Luther's rule in a gold bath: limits, scales and crossovers

1. Premises and the rule

A metal with two dissolved oxidation states has three redox couples, and two of their standard potentials fix the third. At equilibrium with the metal, the same two potentials, together with the concentration and the temperature, decide which ion dominates a bath, how much charge a plated atom costs, and how much metal a bath made up in the lower oxidation state deposits with no current applied.

All half-reactions are written as reductions, and all potentials refer to the standard hydrogen electrode at the bath temperature T. A reduction that takes n electrons has the standard Gibbs energy ΔG° = −nFE°, where F is the Faraday constant. The solution is uniform and ideal, so an activity is a concentration divided by c° = 1 mol/L. Hydrolysis, ion pairing and redox reactions of the solvent are left out of the model. Ligands are absent until Section 6, and the metal is flat and unstrained until Section 7.

Reduce a species from state i to state j, and then from j to k. The Gibbs energy is a state function, so ΔG°ᵢₖ = ΔG°ᵢⱼ + ΔG°ⱼₖ. The electron numbers add as well. Dividing by −F gives Luther's rule:

nᵢₖE°ᵢₖ = nᵢⱼE°ᵢⱼ + nⱼₖE°ⱼₖ, with nᵢₖ = nᵢⱼ + nⱼₖ.  (1)

From here on the subscripts are oxidation numbers. For copper each step takes one electron, so 2E°₂₀ = E°₂₁ + E°₁₀, or

E°(Cu²⁺/Cu⁺) = 2E°(Cu²⁺/Cu) − E°(Cu⁺/Cu).

For gold the step Au³⁺ → Au⁺ takes two electrons and the step Au⁺ → Au takes one. Hence 3E°₃₀ = 2E°₃₁ + E°₁₀, or

E°₃₁ = (3E°₃₀ − E°₁₀)/2.  (2)

Define the gap between the two successive steps as

Δ = E°₁₀ − E°₃₁ = (3/2)(E°₁₀ − E°₃₀).  (3)

Then E°₃₀ = E°₃₁ + Δ/3: the overall potential lies one third of the way from the two-electron step to the one-electron step.

For numbers we take a model gold bath at T = 298.15 K, with the assumed values E°₁₀ = 1.70 V and E°₃₀ = 1.50 V. They give E°₃₁ = 1.40 V and Δ = 0.30 V. Every bath result below belongs to this model and is no measured property of gold solutions.

2. Dimensional analysis

Let c₁ and c₃ be the concentrations of Au(I) and Au(III), and let c = c₁ + c₃. The equilibrium composition over solid gold can depend on E°₁₀, E°₃₀, c, c° and the thermal voltage Vₜ = RT/F, which is 25.7 mV here. Changing the reference electrode shifts all potentials equally and leaves the composition alone, so the potentials enter through Δ. Two dimensionless groups remain, Δ/Vₜ and c/c°.

The Nernst equations merge these two groups into one. At equilibrium both ions see the same electrode potential E:

E = E°₁₀ + Vₜ ln(c₁/c°) = E°₃₀ + (Vₜ/3) ln(c₃/c°).

Eliminating E and using (3) gives

c₃ = c₁³/c*², with c* = c° exp(−Δ/Vₜ).  (4)

This is the mass-action law for the disproportionation 3Au⁺ ⇌ Au³⁺ + 2Au, whose equilibrium constant is K = exp(2Δ/Vₜ). The model has K = 1.39 × 10¹⁰ and c* = 8.49 × 10⁻⁶ mol/L.

Multiplying the standard concentration by a factor k raises Δ by Vₜ ln k, so c* stays the same. The sign of Δ therefore depends on a convention, while the ratio c/c* does not.

With u = c₁/c* and s = c/c*, the gold balance becomes

u + u³ = s.  (5)

The left side increases with u, so there is one positive root. The identity sinh 3y = 3 sinh y + 4 sinh³y gives it as

u = (2/√3) sinh[(1/3) arsinh(3√3 s/2)].

The fraction x of dissolved gold present as Au(I), and the electrode potential, follow from u:

x = 1/(1 + u²),  E = E°₃₁ + Vₜ ln u.  (6)

3. Dilute and concentrated baths

For s ≪ 1, write (5) as u = s − u³ and iterate. This gives u = s − s³ + 3s⁵ + …, and therefore

x = 1 − s² + 3s⁴ + …,
E = E°₁₀ + Vₜ ln(c/c°) − Vₜs² + ….

A dilute bath behaves as a one-electron couple, with an Au(III) fraction that grows as the square of the concentration.

For s ≫ 1, put u = s^(1/3) + δ in (5). The terms of order s^(1/3) cancel when 3s^(2/3)δ + s^(1/3) = 0, so δ = −(1/3)s^(−1/3). Then

x = s^(−2/3) [1 − (1/3)s^(−2/3) + …],
E = E°₃₀ + (Vₜ/3) ln(c/c°) − (Vₜ/3)s^(−2/3) + ….

A concentrated bath behaves as a three-electron couple. Its Au(I) concentration still rises, as c^(1/3), while its Au(I) fraction falls.

Plotted against ln c, the two leading expressions for E are straight lines. By Luther's rule they meet at c = c* and E = E°₃₁. The two ions are equally abundant at u = 1, that is at c = 2c*, and there the equilibrium potential itself equals E°₃₁. We take this point, c = 1.70 × 10⁻⁵ mol/L in the model, as the crossover.

The full potential from (5) and (6) bends from the steep one-electron line onto the shallow three-electron line as c rises, and stays below both. The figure shows this for the model bath at T = 298.15 K, with E°₁₀ = 1.70 V and E°₃₀ = 1.50 V. The two lines cross at the height E°₃₁ = 1.40 V, which the full curve reaches at twice their crossing concentration.

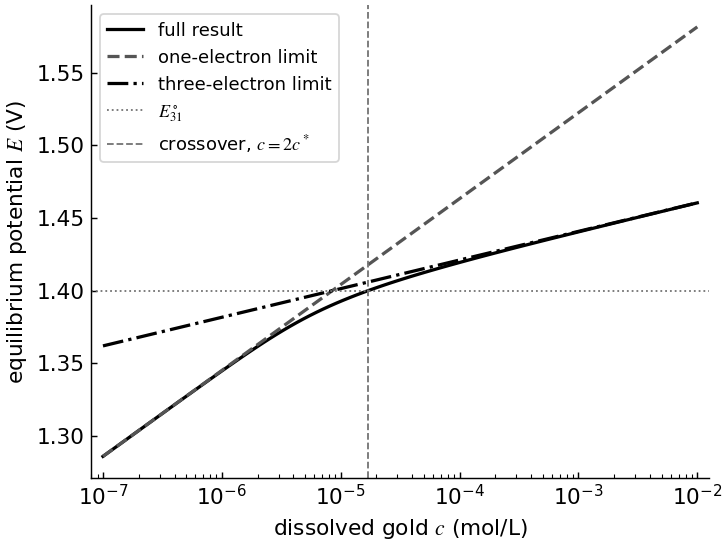

Plating out all the dissolved gold takes on average N = (c₁ + 3c₃)/c = 3 − 2x electrons per atom. Differentiating (5) gives d ln s/d ln u = (1 + 3u²)/(1 + u²), which is the same quantity. Hence

dE/d ln c = Vₜ/N.  (7)

The Nernst slope thus measures the charge per plated atom. In the dilute limit N ≈ 1 + 2s², and in the concentrated limit N ≈ 3 − 2s^(−2/3). The slope falls from 59.2 mV per decade to 19.7 mV per decade, passing 29.6 mV per decade at the crossover, where N = 2.

The full root of (5) gives these values for the model:

s | c (mol/L) | x | N | E (V)
0.1 | 8.49 × 10⁻⁷ | 0.990 | 1.02 | 1.341
2 | 1.70 × 10⁻⁵ | 0.500 | 2 | 1.400
30 | 2.55 × 10⁻⁴ | 0.100 | 2.80 | 1.428
1000 | 0.00849 | 0.00997 | 2.98 | 1.459

The two-term dilute formula gives x = 0.990 in the first row. The two-term concentrated formula gives x = 0.100 in the third.

4. Gold lost from a bath made up as Au(I)

Now prepare a closed bath with Au⁺ at concentration c₀ and no Au³⁺, and let it reach equilibrium with no external current. Each Au³⁺ formed consumes three Au⁺ and deposits two atoms, so c₁ + 3c₃ = c₀. With s₀ = c₀/c*,

u + 3u³ = s₀,  φ = 2u³/s₀ = (2/3)(1 − u/s₀),  (8)

where φ is the fraction of the gold that ends as metal. Rescaling u by √3 turns this balance into the form (5), so u = (2/3) sinh[(1/3) arsinh(9s₀/2)].

For small s₀, iteration gives u = s₀ − 3s₀³ + …. For large s₀ the leading term is u = (s₀/3)^(1/3). The two limits of the loss are

φ = 2s₀²(1 − 9s₀² + …) for s₀ ≪ 1,
φ = (2/3)[1 − (3s₀²)^(−1/3) + …] for s₀ ≫ 1.

The loss reaches half of its stoichiometric ceiling of 2/3 when u = s₀/2, which means s₀ = 2/√3.

A model bath made up at c₀ = 0.01 mol/L has s₀ = 1180 and loses the fraction φ = 0.663 of its gold.

To hold the equilibrium loss to a chosen φ, insert c₃ = φc₀/2 and c₁ = c₀(1 − 3φ/2) in (4). The scale c* must then be at least

c* = c₀ [2(1 − 3φ/2)³/φ]^(1/2).  (9)

For φ = 0.01 this is 0.138 mol/L, or 1.63 × 10⁴ times the model's value. The remaining sections find how c* moves.

5. The gap and the temperature

At fixed dissolved concentration c, the crossover s = 2 falls at the gap Δ₂ = Vₜ ln(2c°/c), and s = 2 exp[(Δ − Δ₂)/Vₜ]. For c = 0.01 mol/L, Δ₂ is 136 mV. Several Vₜ below Δ₂, the Au(III) fraction s² falls tenfold for each further decrease of (Vₜ/2) ln 10 = 29.6 mV. Several Vₜ above Δ₂, the Au(I) fraction s^(−2/3) falls tenfold for each further increase of (3Vₜ/2) ln 10 = 88.7 mV.

Errors in the two input potentials pass through the same exponential. If each is uncertain by up to δE, the worst-case error is 2δE in E°₃₁ by (2), and 3δE in Δ by (3). With δE = 10 mV, c* is uncertain by a factor of up to 3.21.

For the temperature dependence, take the gap to be linear about the reference temperature T₀ = 298.15 K, so that Δ(T₀ + δT) = Δ + κδT. Substituting in (4) gives

ln[c*(T₀ + δT)/c*(T₀)] = (δT/θ)/(1 + δT/T₀), with θ = RT₀²/[F(Δ − κT₀)].  (10)

For |δT| ≪ T₀ the right side is (δT/θ)(1 − δT/T₀ + …). The response of c* changes from linear to exponential when |δT| reaches about |θ|. An assumed slope κ = −0.5 mV/K gives θ = 17.1 K, and warming by 30 K multiplies c* by 4.94. This falls short of the factor that (9) demands in the example.

6. Ligand activity

Let a ligand L form the complexes AuL₂ from Au(I) and AuL₄ from Au(III), with overall formation constants β₂ and β₄. Its free activity ℓ is held fixed. Each total concentration then exceeds that of the free ion by a factor

α₁ = 1 + β₂ℓ² for Au(I),  α₃ = 1 + β₄ℓ⁴ for Au(III).

Writing the Nernst equations with the totals defines the formal potentials

E′₁₀ = E°₁₀ − Vₜ ln α₁,
E′₃₀ = E°₃₀ − (Vₜ/3) ln α₃,
E′₃₁ = E°₃₁ − (Vₜ/2) ln(α₃/α₁).

The logarithms cancel in 3E′₃₀ − 2E′₃₁ − E′₁₀, so Luther's rule holds for formal potentials taken at the same ℓ. Sections 2 to 4 carry over with totals for c₁ and c₃, formal potentials for standard ones, and c* replaced by

c*′ = c* α₁^(3/2)/α₃^(1/2).  (11)

Each ion is half bound at its own activity, ℓ₁ = β₂^(−1/2) or ℓ₃ = β₄^(−1/4). We assume β₂ = 10¹⁸ and β₄ = 10⁴⁴, which give ℓ₁ = 1.00 × 10⁻⁹ and ℓ₃ = 1.00 × 10⁻¹¹. For this order, ℓ₃ ≪ ℓ₁, binomial expansion of (11) gives three regimes.

For ℓ ≪ ℓ₃, both ions are mostly free:
c*′/c* = 1 + (3/2)(ℓ/ℓ₁)² − (1/2)(ℓ/ℓ₃)⁴ + ….

For ℓ₃ ≪ ℓ ≪ ℓ₁, Au(III) is bound and Au(I) is mostly free:
c*′/c* = (ℓ₃/ℓ)² [1 + (3/2)(ℓ/ℓ₁)² − (1/2)(ℓ₃/ℓ)⁴ + …].

For ℓ ≫ ℓ₁, both ions are bound:
c*′/c* = (ℓ₃²ℓ/ℓ₁³) [1 + (3/2)(ℓ₁/ℓ)² − (1/2)(ℓ₃/ℓ)⁴ + …].

In the middle regime, added ligand lowers c*′ and promotes disproportionation. In the last regime it raises c*′, because the reaction is now 3AuL₂ ⇌ AuL₄ + 2Au + 2L and releases ligand.

The turning point follows from d ln c*′/d ln ℓ = 3f₁ − 2f₃, where f₁ and f₃ are the bound fractions of the two states. With f₃ ≈ 1 the derivative vanishes at f₁ = 2/3, or ℓ = √2 ℓ₁. The minimum there is c*′/c* ≈ (3√3/2)(ℓ₃/ℓ₁)² = 2.60 × 10⁻⁴.

At ℓ = 0.1 the model has E′₁₀ = 0.753 V, E′₃₀ = 0.711 V and E′₃₁ = 0.690 V. The scale c*′ is 0.0849 mol/L, and the bath of Section 4 loses the fraction φ = 0.0248. Meeting the target φ = 0.01 takes ℓ = 0.163, from (9) and the leading term of the last regime.

7. The state of the deposit

Suppose curvature or strain raises the molar chemical potential of the solid by g. Each reduction to metal makes one atom, so E°₁₀ falls by g/F and E°₃₀ by g/(3F). These shifts cancel in (2), as they must for a couple that contains no solid. The gap falls by g/F, and

c*(g) = c* exp(g/RT).  (12)

The crossover from a small to a large effect lies at g = RT.

Curvature. Take an incompressible sphere of radius r, with isotropic surface energy γ and molar volume Vₘ. Adding dn moles adds the area 2Vₘdn/r, so g = 2γVₘ/r. Then

c*(r)/c* = exp(r₀/r), with r₀ = 2γVₘ/(RT).

For r ≫ r₀ the ratio is 1 + r₀/r + (1/2)(r₀/r)² + …, and for r below r₀ it exceeds e and grows exponentially in 1/r. The assumed values γ = 1 J/m² and Vₘ = 10 cm³/mol give r₀ = 8.07 nm. At r = 20 nm, E°₁₀ falls by 10.4 mV, E°₃₀ falls by 3.45 mV, and c* rises by a factor of 1.50. In a solution equilibrated with flat gold, such a particle therefore tends to dissolve through Au³⁺ + 2Au → 3Au⁺.

Strain. Take a linearly elastic (111) film with equal in-plane strains ε, normal strain η and a traction-free surface. For this surface, g is Vₘ times the elastic energy density w. On the cubic axes the diagonal strains are (2ε + η)/3 and the off-diagonal tensor strains are (η − ε)/3, so

w = (1/6)(C₁₁ + 2C₁₂)(2ε + η)² + (2/3)C₄₄(η − ε)².

The free surface lets η minimise w, which leaves

w = Yε², with Y = 6C₄₄(C₁₁ + 2C₁₂)/(C₁₁ + 2C₁₂ + 4C₄₄).

The compiled room-temperature values for gold listed by Blaschke are C₁₁ = 192.44 GPa, C₁₂ = 162.98 GPa and C₄₄ = 42 GPa. They give Y = 190 GPa. Equation (12) becomes

c*(ε)/c* = exp[(ε/ε₀)²] = 1 + (ε/ε₀)² + …, with ε₀ = [RT/(VₘY)]^(1/2).

With the assumed molar volume, ε₀ = 0.0361. Tension and compression shift c* in the same direction.

The compiled linear expansion coefficient of gold is 14.2 ppm/K (Kaye and Laby). Holding this coefficient and Y constant, a film warmed by 30 K on a substrate that does not expand acquires a strain of magnitude 4.26 × 10⁻⁴. The resulting shift g/F is 3.58 × 10⁻⁶ V, so this film lies far inside the small-strain regime.

Curvature and strain contribute equally at r = 2γ/(Yε²), which is 57.9 µm for this strain. For smaller radii in the model, curvature moves the two metal potentials more than the thermal strain does, and neither moves E°₃₁.